## Appendix: Response of the lid's break-even condition

**Question.** How does the thermal benefit of a lid on a large GPU die respond when one parameter or boundary condition changes?

**Model.** A square die of side $b$ delivers a steady power $P$ as a uniform flux $q=P/b^2$. The junction temperature is averaged over the die, whose internal drop is common to both packages. The bare die reaches the coolant through $r_2/b^2$, where $r_2$ is the interface-plus-sink resistance of unit area.

The lid is a centred square plate of side $L>b$, thickness $t$ and constant conductivity $k$. It stands for nickel-plated copper, with the plating lumped into $r_1$, the added die–lid resistance of unit area. Its upper face is isothermal and reaches the same coolant through $r_2/L^2$; its free faces are adiabatic. Write $a=A_\mathrm{die}/A_\mathrm{lid}=b^2/L^2$.

**Break-even.** Expand the entering flux about the centre in modes $e^{2\pi i(mx+ny)/L}$, with integer $m,n$. The amplitudes are $qa\,s_ms_n$, where $s_m=\sin(\pi mb/L)/(\pi mb/L)$ and $s_0=1$; each mode averages to $s_ms_n$ over the die. By Laplace's equation, a mode of wavenumber $\lambda=2\pi\sqrt{m^2+n^2}/L$ has a temperature proportional to $\sinh\lambda(t-z)$ at height $z$, giving a drop $\tanh(\lambda t)/(k\lambda)$ per unit flux. The mean drop across the lid is therefore $qft/k$, with

$$f=\sum_{m,n}w_{mn}\frac{\tanh\lambda t}{\lambda t},\qquad w_{mn}=a\,s_m^2s_n^2 .$$

The weights sum to one by Parseval's theorem. The uniform mode contributes $a$ and the others have $0<\tanh(\lambda t)/(\lambda t)<1$, so $a<f<1$. The lidded minus the bare junction temperature is

$$\Delta T=q\left[r_1+\frac{ft}{k}-r_2(1-a)\right].\tag{1}$$

The lid helps when the bracket is negative. Hence

$$r_1+\frac tk<r_2(1-a)\tag{2}$$

is sufficient, and the same inequality with $at/k$ replacing $t/k$ is necessary.

**Predicted shifts of $\Delta T$.**

1. Doubling $r_1$ adds $qr_1$, since this interface carries the unspread flux.
2. Halving $r_2$ cools both junctions, the bare one more, and adds $qr_2(1-a)/2$.
3. Doubling $t$ adds between $aqt/k$ and $qt/k$, because $\partial(ft)/\partial t=\sum w_{mn}\operatorname{sech}^2\lambda t$ lies between $a$ and 1.
4. Widening the lid to an area ratio $a'<a$ subtracts at least $qr_2(a-a')$. The old heat flow remains admissible, so by Thomson's minimum principle $f$ cannot grow.
5. Doubling $P$ doubles $\Delta T$ and preserves its sign.
6. Replacing the isothermal face by local cooling (excess temperature equal to $r_2$ times the local flux) leaves the uniform mode unchanged. The others become proportional to $r_2\cosh\lambda(t-z)+\sinh\lambda(t-z)/(k\lambda)$, which adds

$$q\sum_{(m,n)\ne(0,0)}w_{mn}\frac{r_2\operatorname{sech}^2\lambda t}{1+k\lambda r_2\tanh\lambda t},$$

a shift between zero and $qr_2(1-a)$.

**Calculation.** Take $P$ = 500 W, $b$ = 28 mm, $L$ = 56 mm and $t$ = 2 mm, with the assumed model values $k$ = 400 W/(m K), $r_1$ = 10 mm² K/W and $r_2$ = 30 mm² K/W. Then $f$ = 0.92, and (1) gives $\Delta T$ = -5.0 K. Each change starts from this state.

| Change | Predicted shift (K) | Calculated shift (K) | New $\Delta T$ (K) |
|---|---|---|---|
| $r_1$ doubled | 6.4 | 6.4 | 1.4 |
| $r_2$ halved | 7.2 | 7.2 | 2.2 |
| $t$ doubled | 0.8 to 3.2 | 2.5 | -2.5 |
| $L$ = 70 mm | -1.7 or lower | -1.7 | -6.7 |
| $P$ doubled | -5.0 | -5.0 | -10.0 |
| Local cooling | 0 to 14.3 | 7.8 | 2.8 |

The first two changes reverse the model lid's benefit by crossing break-even, at $r_1$ = 17.9 mm² K/W and $r_2$ = 19.5 mm² K/W respectively. Local cooling reverses it although (2) still holds, so the sufficiency of (2) depends on the isothermal face. The necessary condition survives, because the added term is positive.

Each line of $\Delta T$ against $r_2$ falls through zero, so a lid helps only when the resistance to the coolant is large enough. The lines follow (1), with an isothermal face, at $P$ = 500 W, $b$ = 28 mm and $k$ = 400 W/(m K), for the starting lid and three single changes to it. Doubling $r_1$ or $t$ raises the line without tilting it and moves break-even from 19.5 to 32.8 or 24.7 mm² K/W respectively, while widening the lid to $L$ = 70 mm steepens it and lowers break-even to 17.4 mm² K/W.

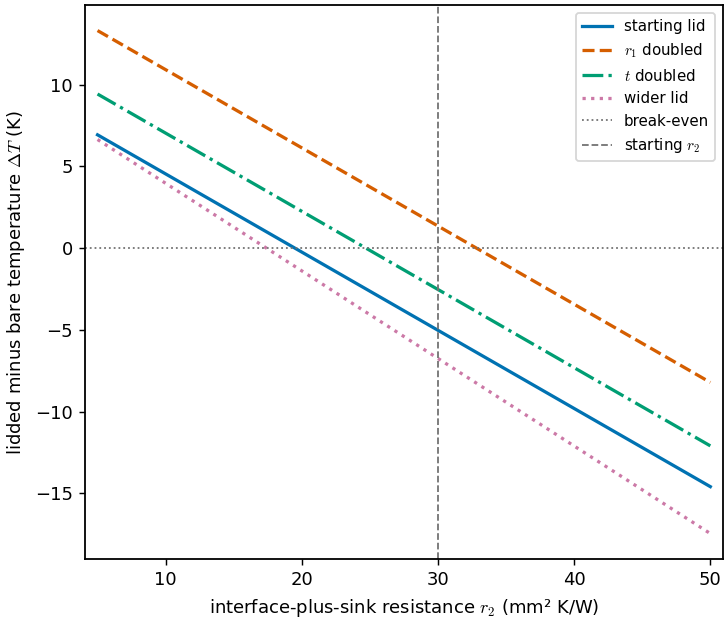

